\section*{Point-defect budget of a strain-free oxide precipitate}

\subsection*{Problem}

\textbf{Lecturer:} A spherical precipitate of stoichiometric SiO$_2$ grows in a model silicon crystal from dissolved interstitial oxygen. It absorbs vacancies from the crystal and emits silicon self-interstitials into it. The data are:
\begin{itemize}
\item density of the cristobalite-like oxide: $\rho_{\mathrm{ox}} = 2.33\ \mathrm{g\,cm^{-3}}$;
\item atomic masses: $m_{\mathrm{Si}} = 28.085\ \mathrm{amu}$ and $m_{\mathrm{O}} = 15.999\ \mathrm{amu}$;
\item volume per lattice site of the silicon host, an assumed model parameter: $V_{\mathrm{Si}} = 20\ \text{\AA}^3$;
\item density of a model amorphous oxide, also assumed: $\rho_{\mathrm{a}} = 2.20\ \mathrm{g\,cm^{-3}}$;
\item precipitate radius: $R_{\mathrm{p}} = 2\ \mathrm{nm}$;
\item vacancies absorbed by this precipitate: $N_V = 240$.
\end{itemize}

Let $b$ be the number of vacancies absorbed and $g$ the number of self-interstitials emitted, both per oxygen atom in the precipitate.

(a) Find $b+g$ for strain-free growth of the cristobalite-like oxide, and compare it with the amorphous model.

(b) How many self-interstitials has the strain-free precipitate emitted, and what are $b$ and $g$ separately?

(c) Suppose that the same amount of cristobalite-like oxide forms with the same vacancy supply, but that emission is blocked. What is the linear misfit between the free oxide and its free cavity?

\subsection*{Solution}

\textbf{Student:} Before any formula, what does ``strain-free'' mean here? Dissolved oxygen and the emitted atoms could strain the crystal too.

\textbf{Lecturer:} It is a condition on the fit of the precipitate. The stress-free volume of the oxide must equal the stress-free volume of the lattice sites that it replaces. Strain around dispersed defects is outside this account. Both densities and the site volume are taken at the growth temperature, and they hold right up to the interface.

\textbf{Student:} Then I would subtract emitted interstitials from absorbed vacancies. One is an extra atom and the other a missing atom.

\textbf{Lecturer:} Count the silicon atoms in the region that becomes oxide. Initially it is perfect lattice with $n$ occupied sites, and the dissolved oxygen sits between them. When a vacancy is absorbed, one silicon atom of the region moves to a lattice site outside. When a self-interstitial is emitted, one silicon atom moves to an interstice outside. Each event removes one atom, so the two counts add. If these are the only routes for silicon, the $N_{\mathrm{ox}}$ formula units of SiO$_2$ contain all the atoms that remain:
\begin{equation}
n - N_V - N_I = N_{\mathrm{ox}} .
\label{eq:atoms}
\end{equation}
Here $N_I$ is the number of emitted self-interstitials. With $V_{\mathrm{ox}}$ as the volume per SiO$_2$ unit, the strain-free condition is
\begin{equation}
n V_{\mathrm{Si}} = N_{\mathrm{ox}} V_{\mathrm{ox}} .
\label{eq:fit}
\end{equation}
Eliminating $n$ gives
\begin{equation}
N_V + N_I = N_{\mathrm{ox}}\left(\frac{V_{\mathrm{ox}}}{V_{\mathrm{Si}}}-1\right).
\label{eq:total}
\end{equation}

\textbf{Student:} That bracket has no factor of one half. Where would one come from?

\textbf{Lecturer:} From the choice of counting per oxygen atom. Each formula unit holds two, so $N_{\mathrm{O}} = 2N_{\mathrm{ox}}$. Dividing by $N_{\mathrm{O}}$ gives
\begin{equation}
b+g = \frac{N_V+N_I}{N_{\mathrm{O}}}
= \frac{1}{2}\left(\frac{V_{\mathrm{ox}}}{V_{\mathrm{Si}}}-1\right).
\label{eq:budget}
\end{equation}

\paragraph{Part (a).}
The mass of one formula unit is $m_{\mathrm{ox}} = m_{\mathrm{Si}}+2m_{\mathrm{O}} = 60.083\ \mathrm{amu}$. Since $1\ \mathrm{amu}\,\text{\AA}^{-3} = 1.6605\ \mathrm{g\,cm^{-3}}$, the density converts to
\begin{equation}
\rho_{\mathrm{ox}} = \frac{2.33\ \mathrm{g\,cm^{-3}}}{1.6605\ \mathrm{g\,cm^{-3}}/(\mathrm{amu}\,\text{\AA}^{-3})}
= 1.4032\ \mathrm{amu}\,\text{\AA}^{-3},
\end{equation}
and therefore
\begin{equation}
V_{\mathrm{ox}} = \frac{m_{\mathrm{ox}}}{\rho_{\mathrm{ox}}}
= \frac{60.083\ \mathrm{amu}}{1.4032\ \mathrm{amu}\,\text{\AA}^{-3}}
= 42.82\ \text{\AA}^3 .
\end{equation}
The budget is
\begin{equation}
b+g = \frac{1}{2}\left(\frac{42.82\ \text{\AA}^3}{20\ \text{\AA}^3}-1\right)
= 0.5705 .
\end{equation}

\textbf{Student:} I don't believe it. Your host has the density
\begin{equation}
\rho_{\mathrm{Si}} = \frac{m_{\mathrm{Si}}}{V_{\mathrm{Si}}}
= 2.33\ \mathrm{g\,cm^{-3}} ,
\end{equation}
which matches the oxide to within one percent. Shouldn't equal densities mean that nothing has to move?

\textbf{Lecturer:} Equal densities mean equal mass in equal volume. Oxygen brings mass into the region, so silicon must leave to keep the mass the same. For exactly equal densities, each oxygen atom brings $m_{\mathrm{O}}$ and the defects carry away $(b+g)m_{\mathrm{Si}}$. Hence
\begin{equation}
b+g = \frac{m_{\mathrm{O}}}{m_{\mathrm{Si}}} = 0.5697
\qquad (\rho_{\mathrm{ox}}=\rho_{\mathrm{Si}}) .
\end{equation}
Equation~\eqref{eq:budget} gives the same expression when $V_{\mathrm{ox}}/V_{\mathrm{Si}} = m_{\mathrm{ox}}/m_{\mathrm{Si}}$. Your objection has become a check on the result.

\textbf{Student:} And the amorphous model?

\textbf{Lecturer:} Its lower density gives a larger volume per formula unit, $45.35\ \text{\AA}^3$. The budget rises to
\begin{equation}
(b+g)_{\mathrm{a}} = \frac{1}{2}\left(\frac{45.35\ \text{\AA}^3}{20\ \text{\AA}^3}-1\right) = 0.6338 .
\end{equation}
Both values belong to the model, because they rest on the assumed site volume.

\paragraph{Part (b).}
\textbf{Student:} One equation cannot fix both $b$ and $g$.

\textbf{Lecturer:} Correct. The volume condition fixes their sum, and the given vacancy count supplies the second condition. The volume of the sphere is
\begin{equation}
V_{\mathrm{p}} = \frac{4\pi}{3}R_{\mathrm{p}}^3
= \frac{4\pi}{3}(2\ \mathrm{nm})^3
= 33.51\ \mathrm{nm^3} .
\end{equation}
With $V_{\mathrm{ox}} = 0.04282\ \mathrm{nm^3}$, it contains
\begin{equation}
N_{\mathrm{ox}} = \frac{V_{\mathrm{p}}}{V_{\mathrm{ox}}}
= \frac{33.51\ \mathrm{nm^3}}{0.04282\ \mathrm{nm^3}}
= 782.6,
\qquad N_{\mathrm{O}} = 2N_{\mathrm{ox}} = 1565 .
\end{equation}

\textbf{Student:} A fraction of a formula unit?

\textbf{Lecturer:} The smooth sphere is a continuum idealisation, so its counts need not be integers. I carry unrounded values and round at the end. The total budget is
\begin{equation}
N_V+N_I = (b+g)N_{\mathrm{O}} = 893,
\end{equation}
and the emission is
\begin{equation}
N_I = (b+g)N_{\mathrm{O}}-N_V = 893-240 = 653 .
\end{equation}
Per oxygen atom,
\begin{equation}
b = \frac{N_V}{N_{\mathrm{O}}} = 0.1533,
\qquad
g = \frac{N_I}{N_{\mathrm{O}}} = 0.4172 .
\end{equation}

\paragraph{Part (c).}
\textbf{Student:} Why must the crystal emit anything? Let the oxide squeeze in.

\textbf{Lecturer:} Then equation~\eqref{eq:fit} no longer holds, and we can calculate the mismatch. Atom conservation, equation~\eqref{eq:atoms}, still holds with $N_I=0$, so the cavity has $N_{\mathrm{ox}}+N_V$ sites. Its stress-free volume is
\begin{equation}
V_{\mathrm{c}} = (N_{\mathrm{ox}}+N_V)V_{\mathrm{Si}}
= (782.6+240)(0.020\ \mathrm{nm^3})
= 20.45\ \mathrm{nm^3} .
\end{equation}
The free oxide still needs $V_{\mathrm{p}}$. Take both as spheres, and define the misfit $\varepsilon$ as the free oxide radius minus the free cavity radius, divided by the free cavity radius. Then
\begin{equation}
\varepsilon = \left(\frac{V_{\mathrm{p}}}{V_{\mathrm{c}}}\right)^{1/3}-1
= \left(\frac{33.51\ \mathrm{nm^3}}{20.45\ \mathrm{nm^3}}\right)^{1/3}-1
= 0.179 .
\end{equation}
The positive sign means that the oxide is too large for its cavity.

\textbf{Student:} Does this misfit vanish when the budget is paid?

\textbf{Lecturer:} Yes. For any $b$ and $g$, the cavity has $N_{\mathrm{ox}}[1+2(b+g)]$ sites, so
\begin{equation}
\varepsilon = \left(\frac{V_{\mathrm{ox}}/V_{\mathrm{Si}}}{1+2(b+g)}\right)^{1/3}-1 .
\end{equation}
Setting $\varepsilon=0$ returns equation~\eqref{eq:budget}.

At equal $b+g$, the misfit curve of the amorphous model lies above that of the cristobalite-like oxide. The figure shows $\varepsilon$ against $b+g$ for the densities 2.20 and 2.33 $\mathrm{g\,cm^{-3}}$, respectively, with $V_{\mathrm{Si}} = 20\ \text{\AA}^3$ held fixed. Both curves fall as more silicon leaves the region, and they cross zero at $b+g = 0.6338$ for the amorphous model and $0.5705$ for the cristobalite-like oxide; the vertical line marks the blocked emission of part (c), where the cristobalite-like oxide has $\varepsilon = 0.179$.

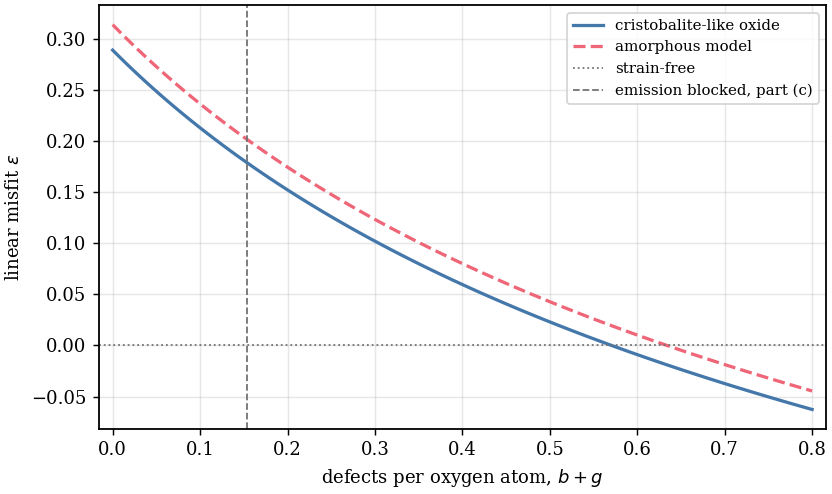

\paragraph{Answers.}
(a) $b+g = 0.5705$ for the cristobalite-like oxide and $0.6338$ for the amorphous model.
(b) $N_I = 653$, with $b = 0.1533$ and $g = 0.4172$.
(c) $\varepsilon = 0.179$.